The Fourier diffraction theorem and the coverage of diffraction tomography

1. Premises

A monochromatic scalar wave with time factor exp(−iωt) and vacuum wavenumber k = 2π/λ obeys

∇²u + k²n²(r)u = 0.  (1)

The contrast χ = n² − 1 is bounded, does not depend on the direction of illumination, and vanishes outside a ball B of radius a and volume V centred on the origin. Its largest modulus is χₘ. The incident wave is u₀ = exp(ik s₀·r), where s₀ is a unit vector, and the scattered wave u − u₀ is outgoing.

A view is a measurement of the scattered wave, in amplitude and phase, for one s₀. Directions refer to axes fixed in the object, so turning the object amounts to changing s₀. The symbols r, K, ρ and κ denote vectors, R = |r|, and a star denotes the complex conjugate. The Fourier convention is

χ̃(K) = ∫ χ(r) exp(−iK·r) d³r,  χ(r) = (2π)⁻³ ∫ χ̃(K) exp(iK·r) d³K.  (2)

2. The Born amplitude

Equation (1) can be written (∇² + k²)u = −k²χu. The outgoing solution of (∇² + k²)G = −δ³(r) is G = exp(ikR)/(4πR). Since u₀ solves the homogeneous equation, superposition gives

u = u₀ + Tu,  (Tu)(r) = k² ∫ G(r − r′) χ(r′) u(r′) d³r′.  (3)

Let r = Rs, with s a unit vector, and let R grow. For r′ in B we have |r − r′| = R − s·r′ + O(a²/R). The term s·r′ survives in the exponent of G, while its effect on the denominator is of higher order in 1/R. The scattered wave therefore tends to F exp(ikR)/R, with

F(s,s₀) = (k²/4π) ∫ χ(r′) u(r′) exp(−ik s·r′) d³r′.  (4)

The first Born approximation replaces u by u₀ under the integrals in (3) and (4); Section 6 bounds the resulting error. The scattered wave becomes u₁ = Tu₀, and its amplitude becomes

f(s,s₀) = (k²/4π) ∫ (n² − 1) exp[−ik(s − s₀)·r] d³r = (k²/4π) χ̃(K),  K = k(s − s₀).  (5)

Each pair of directions thus supplies one Fourier component of the contrast.

3. The theorem for a plane detector

Choose the z axis along s₀, write r = (ρ,z), and record the field on the plane z = d, with d > a. A circumflex denotes the transform over ρ with kernel exp(−iκ·ρ). Transforming the equation for G gives

(∂²/∂z² + γ²)Ĝ = −δ(z),  γ = √(k² − |κ|²),

where γ is positive for |κ| < k and positive imaginary for |κ| > k. The solution that travels or decays away from z = 0 is proportional to exp(iγ|z|). Its slope must jump by −1 at z = 0, which fixes the coefficient:

Ĝ(κ,z) = (i/2γ) exp(iγ|z|).  (6)

The integral for u₁ is a convolution in ρ, so its transform contains the product of Ĝ and the transform of χu₀. Every point of the object has z′ < d, so |d − z′| = d − z′, and

û₁(κ,d) = (ik²/2γ) ∫ dz′ exp[iγ(d − z′)] exp(ikz′) ∫ d²ρ′ χ(ρ′,z′) exp(−iκ·ρ′).

The factors that depend on z′ combine into exp[−i(γ − k)z′]. Comparison with (2) gives the Fourier diffraction theorem:

û₁(κ,d) = (ik²/2γ) exp(iγd) χ̃(κ, γ − k).  (7)

For |κ| > k the contribution of every point of the object is damped by at least exp[−|γ|(d − a)]. We exclude these evanescent components from the data. For |κ| < k the vector s = (κ,γ)/k is a real unit vector in the forward hemisphere, and the argument of χ̃ in (7) is k(s − s₀). By (5),

û₁(κ,d) = (2πi/γ) exp(iγd) f(s,s₀).

The plane behind the object therefore carries the same information as the far field in the forward hemisphere. Its two-dimensional transform, divided by a known factor, is the three-dimensional transform of χ on a curved surface.

If γ is replaced by k in (7), that surface becomes the plane K_z = 0, and inverting the transform over κ gives

u₁/u₀ = (ik/2) ∫ χ dz.

To first order in n − 1 this is i times the accumulated phase k∫(n − 1)dz, so a view reduces to a projection. The factors exp(iγd) and 1/γ in (7) are known and can be divided out without this replacement. What remains is the change in the argument of χ̃, which alters the phase of the contribution from depth z′ by (k − γ)z′. With θ the angle between s and s₀, so that γ = k cos θ, the largest such change within B is

Ψ = ka(1 − cos θ).  (8)

The curved surface may be treated as flat when Ψ ≪ 1.

4. Coverage of Fourier space

One view. As s runs over all directions at fixed s₀, the vector K = k(s − s₀) runs over the Ewald sphere |K + ks₀| = k. This sphere has radius k and centre −ks₀, and it passes through the origin. Squaring its equation gives the equivalent condition

K·s₀ = −|K|²/(2k).  (9)

The distance from the origin is fixed by the scattering angle:

|K|² = 2k²(1 − cos θ),  |K| = 2k sin(θ/2).  (10)

All views. Let the detector accept every direction with θ ≤ θₘ, and let s₀ take all directions. Because (10) increases with θ on the interval from 0 to π, every sampled point lies in the ball

|K| ≤ Kₘ = 2k sin(θₘ/2).  (11)

Conversely, take any nonzero K in this ball. Since |K|/(2k) ≤ 1, there is a cone of unit vectors s₀ whose angle with K has cosine −|K|/(2k). Each of them satisfies (9), so s = s₀ + K/k is a unit vector, and by (10) its scattering angle does not exceed θₘ. The origin is sampled by s = s₀. The views therefore fill the ball (11).

Detection in all directions, θₘ = π, gives |K| ≤ 2k. Detection in the forward hemisphere, θₘ = π/2, gives |K| ≤ √2 k; the plane detector of Section 3 reaches the interior of this smaller ball. The shortest spatial periods 2π/Kₘ in the two cases are λ/2 and λ/√2.

One rotation axis. Now let s₀ make a full turn in the plane perpendicular to a fixed axis. Write K∥ for the component of K along the axis and K⊥ for its distance from the axis. During the turn K·s₀ takes every value between −K⊥ and K⊥. Equation (9) therefore has a solution if and only if

|K|² ≤ 2kK⊥,  that is,  (K⊥ − k)² + K∥² ≤ k².  (12)

This is a solid torus whose hole has closed to a point at the origin. The sampled region is its intersection with the ball (11). Nonzero vectors along the axis are missed at every aperture.

To find the sampled volume, let α be the angle between K and the axis. Condition (12) reads sin α ≥ |K|/(2k) = sin(θ/2). On a shell of given |K| it admits the band θ/2 ≤ α ≤ π − θ/2, which is the fraction cos(θ/2) of the shell's area. With d|K| = k cos(θ/2)dθ the volume is

∫ 4π|K|² cos(θ/2) d|K| = 4πk³ ∫ sin²θ dθ = πk³(2θₘ − sin 2θₘ),

where θ runs from 0 to θₘ. Division by 4πKₘ³/3 gives the fraction of the ball that a single axis covers:

C = 3(2θₘ − sin 2θₘ)/[32 sin³(θₘ/2)].  (13)

For θₘ = π it is 3π/16 = 0.589, and for θₘ = π/2 it is 3√2π/16 = 0.833. Expansion at small aperture gives 1 − C = 3θₘ²/40 + O(θₘ⁴).

Equation (13) makes the coverage from a single axis a function of the aperture alone, and the figure shows it together with this expansion. A narrow aperture reaches only a small ball but samples nearly all of it; as the aperture opens, C falls steadily, through 0.833 for the forward hemisphere, and levels off at 0.589 for detection in all directions. The expansion stays close to the full result up to about θₘ = π/2 and increasingly overstates the missing fraction beyond it.

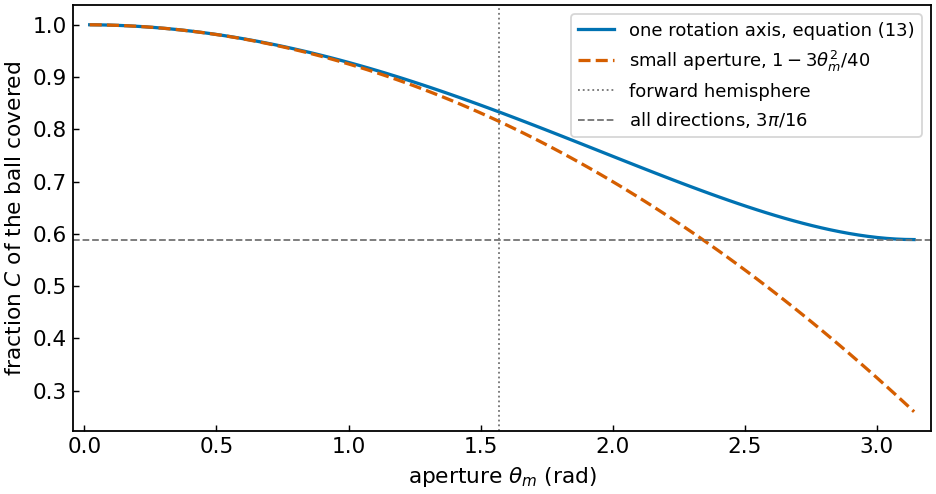

5. Reconstruction

Suppose that all views are available. Define the reconstruction χᵣ by restricting the inverse transform in (2) to the ball (11). To express it through the data we need the density with which pairs of directions cover that ball.

Pairs with scattering angle between θ and θ + dθ have measure 4π·2π sin θ dθ in dΩ₀dΩ, the product of the solid angles of s₀ and s. By (10) this equals 8π²|K|d|K|/k². A common rotation of s and s₀ leaves the measure unchanged, so the pairs are spread evenly over the shell of volume 4π|K|²d|K|. Their density is therefore 2π/(k²|K|). Weighting each pair by the reciprocal of this density, and inserting χ̃ = 4πf/k² from (5), gives

χᵣ(r) = (k/4π³) ∫∫ |s − s₀| f(s,s₀) exp[ik(s − s₀)·r] dΩ dΩ₀,  (14)

with the integral taken over θ ≤ θₘ.

Restricting a transform to a ball is equivalent to convolving χ with the inverse transform h of the ball's indicator function. The average of exp(iK·r) over the directions of K is sin(|K|R)/(|K|R), and the remaining radial integral gives

h(R) = (sin x − x cos x)/(2π²R³),  x = KₘR.  (15)

This is the image of a point scatterer. Its first zero lies at R₀ = x₀/Kₘ, where x₀ = 4.493 is the smallest positive root of tan x = x. We take R₀ as the measure of resolution.

6. Range of validity

Let ‖g‖² denote the integral of |g|² over B. We first bound the operator T in this norm. Let w be the outgoing solution of Lw = −g, where L = ∇² + k² and the source g is confined to B. It suffices to treat smooth sources, since they are dense in this norm. Put σ = max(R,a). The product rule, with ∇·r = 3, gives three identities:

2Re[(r·∇w*)Lw] = ∇·{2Re[(r·∇w*)∇w] + r(k²|w|² − |∇w|²)} + |∇w|² − 3k²|w|²,

2Re[w*Lw] = ∇·{2Re[w*∇w]} − 2|∇w|² + 2k²|w|²,

2Re[ikσw*Lw] = ∇·{2Re[ikσw*∇w]} − 2Re[ikw*∇σ·∇w].

With M = r·∇w + w − ikσw, their sum is

2Re(M*Lw) = ∇·Q − D,  (16)

Q = 2Re(M*∇w) + r(k²|w|² − |∇w|²),

D = |∇w|² + k²|w|² + 2Re(ikw*∇σ·∇w).

Inside B the function σ is constant, so D = |∇w|² + k²|w|². Outside B we have ∇σ = s = r/R, so D = |∇w − iksw|², which is not negative. The vector Q is continuous across the surface of B because σ is.

At large R the wave w is exp(ikR)/R times a series in 1/R with coefficients that depend on direction. There M = exp(ikR) ∂[R exp(−ikR)w]/∂R, which is O(R⁻²). From ∂w/∂R = (ik − 1/R)w + M/R it follows that |∂w/∂R|² − k²|w|² is O(R⁻⁴), and the squared tangential gradient is of the same order. The radial component of Q is thus O(R⁻³), and its flux through a large sphere tends to zero.

Integrate (16) over all space, drop the contribution of D outside B, and call the integral of D over B E². The Cauchy–Schwarz inequality gives

E² ≤ 2Re ∫ M*g d³r ≤ 2‖M‖ ‖g‖.

Inside B we have |M| ≤ a|∇w| + √(1 + k²a²)|w|, and a second use of the inequality gives ‖M‖ ≤ √(2a² + k⁻²) E. Since k‖w‖ ≤ E, it follows that k²‖w‖ ≤ 2√(2k²a² + 1)‖g‖. Taking g = χv for any field v, so that Tv = k²w, we obtain

‖Tv‖ ≤ q‖v‖,  q = 2χₘ√(2k²a² + 1).  (17)

For q < 1, equation (3) has the unique solution u = u₀ + Tu₀ + T²u₀ + …, and summing the geometric series of norms gives

‖u − u₀‖/‖u₀‖ ≤ q/(1 − q).  (18)

Now subtract (5) from (4) and use ‖u₀‖ = √V:

|F − f| ≤ (k²χₘV/4π) q/(1 − q).  (19)

The prefactor is the upper bound on |f| that follows from (5). Equation (19) therefore limits the absolute error on that scale; it does not limit the relative error near a zero of f.

Define the phase accumulated along a diameter at the largest index contrast,

Φ = 2ka max|n − 1|.

For ka ≫ 1 and |n − 1| ≪ 1, equation (17) becomes q ≈ 2√2 Φ. Under the premises of Section 1, the condition Φ ≪ 1 is then sufficient for the Born approximation in the sense of (18) and (19), whatever the internal structure of the object.

A homogeneous sphere filling B shows that Φ is also the size of the first correction. Evaluate u₁ at the rear pole r = as₀. Let ℓ be the distance from the pole to a source point, and μ the cosine of the angle between that displacement and −s₀. The sphere is the region 0 ≤ ℓ ≤ 2a, ℓ/(2a) ≤ μ ≤ 1, and

u₁/u₀ = (k²χ/2) ∫∫ ℓ exp[ikℓ(1 − μ)] dμ dℓ.

Integrating over μ and putting ℓ = 2at gives

u₁/u₀ = ikaχ(1 − J),  J = ∫₀¹ exp[2ika t(1 − t)] dt.  (20)

Completing the square turns J into exp(ika/2)/√(2ka) times the Fresnel integral of exp(−iξ²) between the limits ±√(ka/2). That integral is bounded, so J tends to zero as ka grows. For ka ≫ 1 and |n − 1| ≪ 1 we find |u₁/u₀| ≈ Φ. Keeping u₁ small compared with u₀ throughout this sphere thus requires Φ ≪ 1.

7. Illustration: X-ray phase tomography of a porous oxide

Consider a model of a grain cut from a porous alumina or similar dielectric layer on a chip. Its parameters are assumed, and the results belong to the model. The grain is a sphere of assumed radius a = 50 nm. Its solid part has a real index n = 1 − ε, with assumed ε = 10⁻⁵, and contains empty spherical pores of assumed radius b = 5 nm in any arrangement. The X-ray field is taken to obey (1). The photon energy is 8 keV, and the detector accepts angles up to θₘ = 0.025 rad.

The wavenumber, the photon energy divided by ħc, is k = 40.5 nm⁻¹, and λ = 0.155 nm. The accumulated phase is Φ = 2kaε = 0.0405 rad. With χₘ = 2ε − ε², equation (17) gives q = 0.115. The Born series converges, and by (18) the root-mean-square difference between the internal field and the incident wave is at most 13.0 percent of the incident amplitude. The condition q < 1 holds for radii below 436 nm.

Detection in all directions would fill a ball of radius 2k = 81.1 nm⁻¹, and the forward hemisphere one of radius √2 k = 57.3 nm⁻¹. The given aperture reaches Kₘ = 1.01 nm⁻¹, for a resolution R₀ = 4.43 nm. By (13), rotation about a single axis misses the fraction 4.69 × 10⁻⁵ of this ball. At the edge of the aperture, (8) gives Ψ = 0.633 rad, more than ten times Φ. Treating the views as projections would introduce a phase error of this size for points at the front and back of the grain; equation (7) retains that phase.

A single pore adds to χ a constant within a sphere of radius b. By the integral that led to (15), its transform has a modulus proportional to |sin x − x cos x|/x³, now with x = |K|b. The first zero, x = x₀, occurs at the scattering angle 2 arcsin[x₀/(2kb)] = 0.0222 rad, inside the aperture. By Parseval's theorem, the fraction of the pore's integrated squared contrast that the reconstruction (14) retains from Born data is

η = (6/π) ∫ (sin x − x cos x)² x⁻⁴ dx,

with x running from 0 to Kₘb = 5.07. For this model pore, η = 0.79.